The Wulff condition for an untruncated octahedral void

1. Problem and premises

A grown-in void in Czochralski silicon is treated here as a closed cavity in a cubic crystal, with oxygen adsorbed on its walls. We derive the condition on the wall free energies under which its equilibrium shape is a complete octahedron, bounded by eight {111} faces that meet in sharp edges and corners. We then find how deeply the corners or edges are cut when the condition fails, and how oxygen moves a void from one case to the other. The results on shape hold under five premises; Section 9 adds a sixth for the effect of oxygen.

P1. The temperature T and the oxygen chemical potential μ are fixed by the surrounding crystal. The void consists of a fixed number of vacant lattice sites, so its volume V is fixed, while atoms are free to move from one part of the wall to another.

P2. The void is a polyhedron with a finite number of flat faces. It need not be convex.

P3. A flat wall has a free energy per unit area γ(n) > 0, where the unit normal n points from the void into the crystal. Because oxygen is exchanged with the crystal, γ is the excess grand potential per unit area, adsorbed oxygen included. It does not depend on the size or position of the face.

P4. The coordinate axes lie along the cube axes, and γ has the full cubic symmetry: it is unchanged when the components n₁, n₂, n₃ are permuted or reversed in sign. All members of a family {hkl} therefore share one value.

P5. Edges and corners carry no energy of their own, elastic energy is omitted, the oxygen layer has no thickness, and the void is far from other defects.

Under these premises the bulk contribution to the grand potential is the same for all shapes of volume V. The equilibrium shape is the one that minimizes the wall free energy

Φ = Σ γ(nᵢ) Aᵢ,   (1)

where face i has normal nᵢ and area Aᵢ. We measure wall energies against that of {111} by the ratio r(n) = γ(n)/γ₁₁₁, so that r₁₀₀ = γ₁₀₀/γ₁₁₁ and r₁₁₀ = γ₁₁₀/γ₁₁₁.

2. Two geometric tools

Let X = (x, y, z) be the position vector. On face i of a polyhedron, nᵢ·X has a constant value dᵢ, the signed distance of the plane of that face from the origin. The divergence of X is 3, so the divergence theorem gives

V = (1/3) Σ dᵢ Aᵢ.   (2)

The second tool is the support distance H(n) of a convex body, defined as the largest value of n·X in the body. A plane with normal n at distance H(n) from the origin touches the body. A plane farther out misses it, and a plane slightly nearer cuts a piece off. Since n·X is linear in X, its largest value on a convex polyhedron is reached at a corner, so H(n) is found by comparing the corners.

3. The complete octahedron

The octahedron bounded by {111} planes is the region

|x| + |y| + |z| ≤ a.

Its six corners lie on the cube axes, at distance a from the center. The face x + y + z = a has the normal (1, 1, 1)/√3, so each face lies at the distance

d = a/√3.

Each face is an equilateral triangle of side √2 a and area (√3/2)a². Adding the eight faces and using (2), we obtain the area, volume and wall free energy

A₀ = 4√3 a²,   V₀ = dA₀/3 = 4a³/3,   Φ₀ = 4√3 γ₁₁₁ a².   (3)

At the six corners n·X takes the values ±an₁, ±an₂ and ±an₃. The support distance of the octahedron is therefore H₀(n) = a max(|n₁|, |n₂|, |n₃|). Dividing by d gives a number that depends on direction and not on size:

R(n) = H₀(n)/d = √3 max(|n₁|, |n₂|, |n₃|).   (4)

The largest component of a unit vector lies between 1/√3 and 1 in magnitude. Hence R runs from 1, reached along the body diagonals of the cube and in no other direction, to √3, reached along the cube axes.

Shapes must be compared at equal volume. Enlarging a shape uniformly multiplies its areas, and hence Φ, by the 2/3 power of the volume ratio. A shape of energy Φ and volume V thus has, relative to the complete octahedron of the same volume, the energy

f = (Φ/Φ₀)/(V/V₀)^(2/3).   (5)

The shape is preferred to the octahedron when f < 1.

4. A sufficient condition

We first prove Wulff's construction in the form needed. Suppose that a convex polyhedron W of volume V and a positive constant λ have two properties:

(a) every face of W lies at the distance dᵢ = λγ(nᵢ) from the origin;

(b) the support distance of W obeys H(n) ≤ λγ(n) for every n.

Property (b) says that no plane drawn at the distance λγ(n) cuts W. From (a), (1) and (2), the wall free energy of W is

Φ(W) = Σ dᵢAᵢ/λ = (3/λ)V.   (6)

Now take any competing polyhedron P of the same volume. Thicken it by placing a copy of W, scaled by a small factor t, with its origin at every point of P. Face i of P moves outward by tH(nᵢ), and the regions along the edges and at the corners contribute volumes of order t² or higher. The thickened body has the volume

V(t) = V + t Σ H(nᵢ)Aᵢ + terms of order t²,

where the sum runs over the faces of P.

The Brunn–Minkowski inequality states that, for two nonempty compact bodies added point by point in this way, the cube root of the resulting volume is at least the sum of the cube roots of the two volumes. Here those volumes are V and t³V, so V(t) ≥ V(1 + t)³. Subtracting V, dividing by t and letting t go to zero gives

(1/3) Σ H(nᵢ)Aᵢ ≥ V.   (7)

Property (b), then (7), then (6) give

Φ(P) = Σ γ(nᵢ)Aᵢ ≥ Σ H(nᵢ)Aᵢ/λ ≥ (3/λ)V = Φ(W).

No competitor has a lower energy than W. The uniqueness part of Wulff's theorem, which we use as a known result, adds that equality in (7) requires P to be a translated copy of W. So W is the equilibrium shape.

Apply this to the octahedron with λ = d/γ₁₁₁. Property (a) holds because all eight faces have the same distance and, by P4, the same energy. Property (b) reads H₀(n) ≤ dγ(n)/γ₁₁₁, which by (4) is r(n) ≥ R(n). If this holds for every n, the complete octahedron is the equilibrium void.

5. The condition is also necessary

Suppose that r(n) < R(n) for some n. This n does not lie along a body diagonal, since there r = R = 1. Its largest magnitude is then shared by one or two components, and the plane at distance H₀(n) touches the octahedron at one corner or along one edge.

Move that plane inward by a small depth δ and fill the cap beyond it with crystal. The void gains a new face of area S, loses {111} wall of total area ΔA, and loses the volume ΔV. The cap is itself a polyhedron. Its {111} faces lie at the distance d, and its base, whose outward normal is −n, lies at the signed distance −(H₀ − δ). Equation (2) applied to the cap gives

3ΔV = d ΔA − (H₀ − δ)S,

and therefore

ΔA = R(n)S + (3ΔV − Sδ)/d.   (8)

The cross-section of the cap starts from zero at the corner or edge and grows with depth when δ is small, so ΔV ≤ Sδ. The last term of (8) is thus of order Sδ, and ΔA/S tends to R(n) as δ goes to zero. This gives R its meaning: it is the area of {111} wall removed per unit area of new face by a shallow cut.

The wall free energy changes by γ(n)S − γ₁₁₁ΔA. The volume correction in (5) is of order ΔV, hence also of order Sδ. Together these give

f − 1 = (γ₁₁₁S/Φ₀) [r(n) − R(n) + terms of order δ/d].   (9)

For small enough δ the bracket is negative. The cut shape then has f < 1, and the complete octahedron is not the equilibrium shape.

6. The result

Sections 4 and 5 together show that, under P1 to P5, the equilibrium void is a complete {111} octahedron if and only if

γ(n)/γ₁₁₁ ≥ √3 max(|n₁|, |n₂|, |n₃|) for every n.   (10)

For a family {hkl} with its indices ordered as h ≥ k ≥ l ≥ 0, the right side is h√3/√(h² + k² + l²). Some values follow.

Family | Contact with the octahedron | Threshold R
{100} | corner | √3 = 1.732
{311} | corner | 3√3/√11 = 1.567
{110} | edge | √(3/2) = 1.225
{331} | edge | 3√3/√19 = 1.192
{111} | face | 1

In particular, the void is a complete octahedron if

γ₁₀₀/γ₁₁₁ ≥ √3   and   γ₁₁₀/γ₁₁₁ ≥ √(3/2),   (11)

provided that no other orientation violates (10). The proviso is needed because the argument of Section 5 applies to each orientation separately. A {311} wall with a ratio below its threshold lowers the energy by cutting a corner even when both inequalities (11) hold. At equality in (10) the plane touches the octahedron without producing a face of finite area, so the octahedron is still complete.

7. Truncation of the corners

Cut all six corners with {100} planes at the distance a(1 − s) from the center. The cuts do not overlap for 0 ≤ s ≤ 1/2. Each removed cap is half of a small octahedron whose corner distance is sa. By (3) it has the volume (2/3)s³a³ and the {111} area 2√3 s²a², and its square base has the side √2 sa and the area 2s²a². For the remaining body,

A₁₁₁ = 4√3 a²(1 − 3s²),   A₁₀₀ = 12s²a²,   V = V₀(1 − 3s³).   (12)

Define the fractional shortfall of the {100} ratio from its threshold,

p = 1 − r₁₀₀/√3.

Then Φ/Φ₀ = 1 − 3s² + √3 r₁₀₀s² = 1 − 3ps², and (5) becomes

f = (1 − 3ps²)/(1 − 3s³)^(2/3).

On differentiating, the numerator is 6[s(1 − 3ps²) − p(1 − 3s³)]s. The terms in s⁴ cancel, leaving

df/ds = 6(s − p)s/(1 − 3s³)^(5/3).   (13)

If p ≤ 0, f rises with s and the corners stay sharp, in agreement with (11). If 0 < p ≤ 1/2, that is, √3/2 ≤ r₁₀₀ < √3, f falls until s = p. At this minimum

s = p,   f = (1 − 3p³)^(1/3).   (14)

The {100} faces then lie at the distance a(1 − p) = r₁₀₀d, so the body has property (a). It is contained in the parent octahedron, so any orientation that obeys (10) also obeys (b). When {100} is the sole family that violates (10), the body (14) is therefore the equilibrium shape among all polyhedra. Its square faces have the side √2 pa, where a is set by the fixed volume V through (12). For small p the side begins as √2 p[(3/4)V]^(1/3), while the relative energy gain 1 − f begins as p³.

8. Truncation of the edges

Now cut the twelve edges of the complete octahedron with {110} planes. With b = a(1 − u), the added constraints are

|x| + |y| ≤ b,   |y| + |z| ≤ b,   |z| + |x| ≤ b,

and the new faces lie at the distance b/√2. We take 0 ≤ u < 1/3.

On the face x + y + z = a, the constraints require each of x, y and z to be at least ua. What remains is an equilateral triangle of side √2 a(1 − 3u).

On the new face x + y = b, the {111} planes require |z| ≤ ua, and the other {110} planes require x ≥ |z| and y ≥ |z|. At height z the face therefore has the length √2(b − 2|z|). Integrating from z = −ua to z = ua gives the area 2√2 a²u(1 − 2u). Summing over eight triangles and twelve new faces,

A₁₁₁ = 4√3 a²(1 − 3u)²,   A₁₁₀ = 24√2 a²u(1 − 2u).   (15)

Equation (2), with the distances a/√3 and b/√2, gives

V/V₀ = (1 − 3u)² + 6(1 − u)(1 − 2u)u = 1 − 9u² + 12u³.

Define the shortfall of the {110} ratio,

q = 1 − r₁₁₀/√(3/2).

Then Φ/Φ₀ = (1 − 3u)² + 6(1 − q)u(1 − 2u), and (5) becomes

f = [1 − 3u² − 6qu(1 − 2u)]/(1 − 9u² + 12u³)^(2/3).

On differentiating, the terms of the numerator without q add up to 6(1 − 4u + 3u²)u, and those with q add up to −6q(1 − 4u + 3u²). Factoring the quadratic,

df/du = 6(u − q)(1 − u)(1 − 3u)/(1 − 9u² + 12u³)^(5/3).   (16)

The sign is that of u − q. If q ≤ 0 the edges stay sharp, again in agreement with (11). If 0 < q < 1/3, that is, √(2/3) < r₁₁₀ < √(3/2), the minimum is

u = q,   f = (1 − 9q² + 12q³)^(1/3).   (17)

The {110} faces lie at the distance a(1 − q)/√2 = r₁₁₀d, as property (a) requires. By the argument of Section 7, this is the equilibrium shape when {110} is the sole family that violates (10). The relative energy gain begins as 3q².

Cutting the edges also draws the tips on the cube axes inward, to the distance b = √2 r₁₁₀d. A {100} plane at the distance r₁₀₀d cuts this body when r₁₀₀ < √2 r₁₁₀, a bound that lies below √3 for q > 0. A violation of (10) thus rules out the complete octahedron, but when several families violate it, not all of them need appear as faces.

9. How oxygen changes the ratios

To relate γ to the oxygen content we add a sixth premise.

P6. Dissolved oxygen forms an ideal solution that fills a fraction c of its sites. A wall of orientation n carries N(n) equivalent, independent adsorption sites per unit area. Each is empty or holds one oxygen atom, whose free energy there is lower by E(n) than on a site in the bulk.

With the bulk site as the zero of energy and kB as Boltzmann's constant, μ = kBT ln[c/(1 − c)]. An empty wall site has the statistical weight 1, and a filled one has the weight

K = exp[(μ + E)/(kBT)] = [c/(1 − c)] exp[E/(kBT)].   (18)

The fraction of filled sites is θ = K/(1 + K), and each site adds −kBT ln(1 + K) to the grand potential. If γ⁰ is the free energy of the bare wall,

γ = γ⁰ − Π,   Π = N kBT ln(1 + K).   (19)

Differentiating at fixed T gives ∂γ/∂μ = −Nθ = −Γ, where Γ is the number of adsorbed atoms per unit area. This is the Gibbs adsorption equation. The quotient rule then gives

∂r(n)/∂μ = [r(n)Γ₁₁₁ − Γ(n)]/γ₁₁₁.   (20)

Adding oxygen raises a ratio whenever Γ(n) < r(n)Γ₁₁₁. For r > 1 this is satisfied even by equal adsorption on both walls, because an equal reduction is a larger fraction of the smaller energy.

Take now the case in which N and E are the same for all orientations, so that all walls share one Π. For a family other than {111}, condition (10) reads γ⁰(n) − Π ≥ R(n)(γ⁰₁₁₁ − Π). Since R > 1, it can be solved for Π:

Π ≥ Π*(n) = [R(n)γ⁰₁₁₁ − γ⁰(n)]/[R(n) − 1].   (21)

Premise P3 requires Π < γ⁰₁₁₁. This is compatible with (21) when γ⁰(n) > γ⁰₁₁₁. The family with the largest Π* is the last to meet its condition as oxygen is added. Inverting (18) and (19) gives the oxygen fraction that produces a given positive Π:

c = w/(1 + w),   w = {exp[Π/(N kBT)] − 1} exp[−E/(kBT)].   (22)

10. Numerical illustration

Consider a model of an oxygen-covered void in Czochralski silicon, with the volume 1.0 × 10⁶ nm³ at T = 1300 K. All wall parameters are assumed, so the results belong to the model and are not measured properties of silicon.

The model allows walls of four families, and "every n" in (10) then means every allowed n. The assumed bare energies are 1.20 J/m² for {111}, 1.50 J/m² for {100}, 1.40 J/m² for {110} and 1.55 J/m² for {311}. All walls have an assumed site density N = 1.0 × 10¹⁹ m⁻² and an assumed binding free energy E = 1.8 eV, which makes N kBT = 0.179 J/m².

We compare bare walls with a lower oxygen fraction, c = 5.0 × 10⁻⁶, and a higher one, c = 1.0 × 10⁻⁵. Equations (18) and (19) give the following values.

Quantity | Bare | Lower c | Higher c | Threshold
θ (%) | 0 | 97.9 | 99.0 | none
Π (J/m²) | 0 | 0.697 | 0.819 | none
γ₁₁₁ (J/m²) | 1.20 | 0.503 | 0.381 | none
r₁₀₀ | 1.250 | 1.596 | 1.788 | 1.732
r₁₁₀ | 1.167 | 1.397 | 1.525 | 1.225
r₃₁₁ | 1.292 | 1.696 | 1.920 | 1.567

With bare walls all three ratios lie below their thresholds, and the equilibrium void is not a complete octahedron. By (21), the required values of Π are 0.310 J/m² for {110}, 0.582 J/m² for {311} and 0.790 J/m² for {100}. The {100} value is the largest and so decides the matter. Equation (22) converts it to the oxygen fraction c* = 8.48 × 10⁻⁶. The same equation shows that γ₁₁₁ stays positive, as P3 requires, for c below 8.41 × 10⁻⁵. The model void is a complete octahedron from c* up to that limit.

The oxygen fraction c is varied in the figure, at T = 1300 K and with the assumed wall parameters, and each ratio r is divided by its threshold R, so that a family meets (10) where its curve is at or above 1. All three curves rise as oxygen is added: {110} reaches 1 at c = 4.9 × 10⁻⁷, {311} at c = 2.6 × 10⁻⁶, and {100} last, at c*. Between the last two crossings only {100} violates (10), and the void is an octahedron with its corners cut.

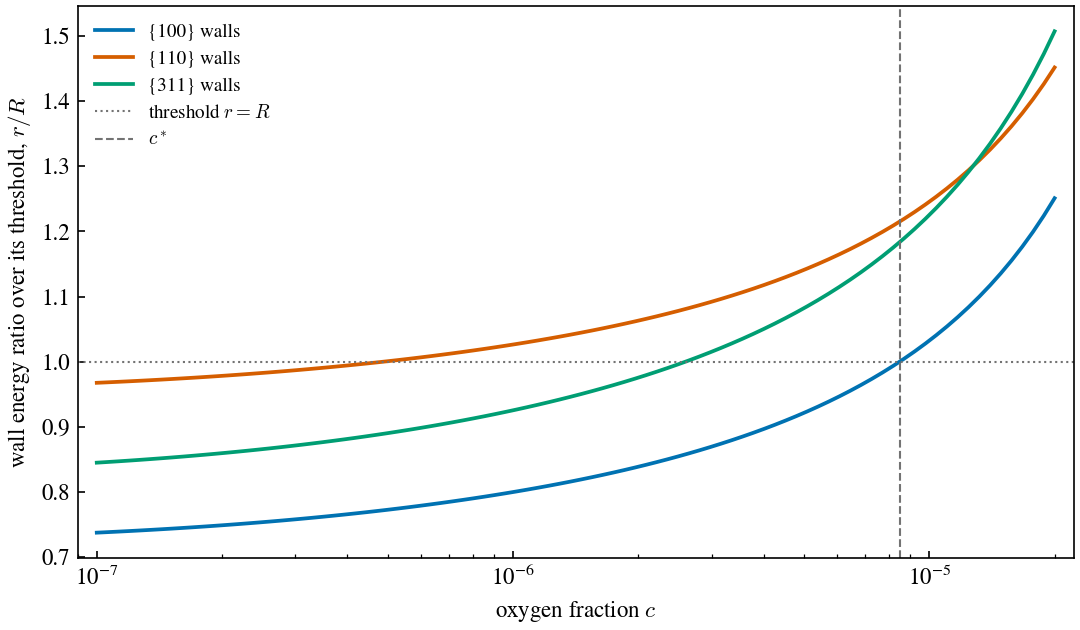

The lower oxygen fraction lies below c*. Here {110} and {311} meet their conditions and {100} does not, so Section 7 applies, with p = 0.0784. By (12) the parent octahedron has a = [(3/4)V/(1 − 3p³)]^(1/3) = 90.9 nm. Each corner is replaced by a square of side √2 pa = 10.1 nm, and the six squares make up 1.07 % of the wall area. By (14) the truncation lowers the wall free energy by the fraction 4.82 × 10⁻⁴, or 86.6 eV, relative to the complete octahedron of the same volume.

The higher oxygen fraction lies between c* and the upper limit, and all three ratios exceed their thresholds. The equilibrium void of the model is then a complete {111} octahedron, with its faces 52.5 nm and its corners 90.9 nm from the center, and with sharp edges 128 nm long.